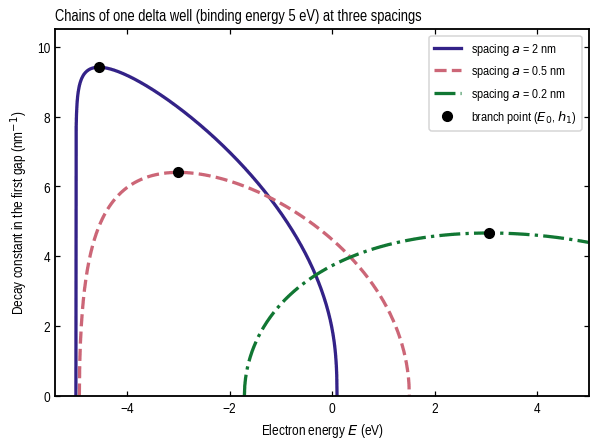

# Choosing a chain that blocks electrons

These curves come from an exactly solvable one-dimensional model: identical, infinitely narrow wells, repeated at three spacings. Height gives the decay constant $\kappa$: inside a long chain, the wave's envelope falls as $e^{-\kappa x}$. Where a curve meets zero, a band begins and electrons propagate. The dot marks the fastest decay in that gap.

## Fixed thickness: follow the top curve

Draw a vertical line at your electron's energy; the highest curve wins. At the salmon dot's energy, the blue curve stands about 1.9 nm⁻¹ higher. Over 2 nm, its envelope therefore falls further by a factor $e^{1.9\times2}\approx45$.

Blue keeps the lead up to about −1.2 eV. Salmon then takes over until it meets green; read that energy off the axis. Beyond it, the closest spacing blocks best, despite having the lowest dot. Only first gaps are drawn, so a curve's right foot doesn't exclude further gaps above.

## Fixed number of wells: rescale first

If wells are what you pay for, compare $\kappa a$, the decay per spacing $a$. Where blue and salmon cross, blue has four times salmon's exponent per well. It now keeps its lead until its height drops to a quarter of salmon's: almost at blue's right foot.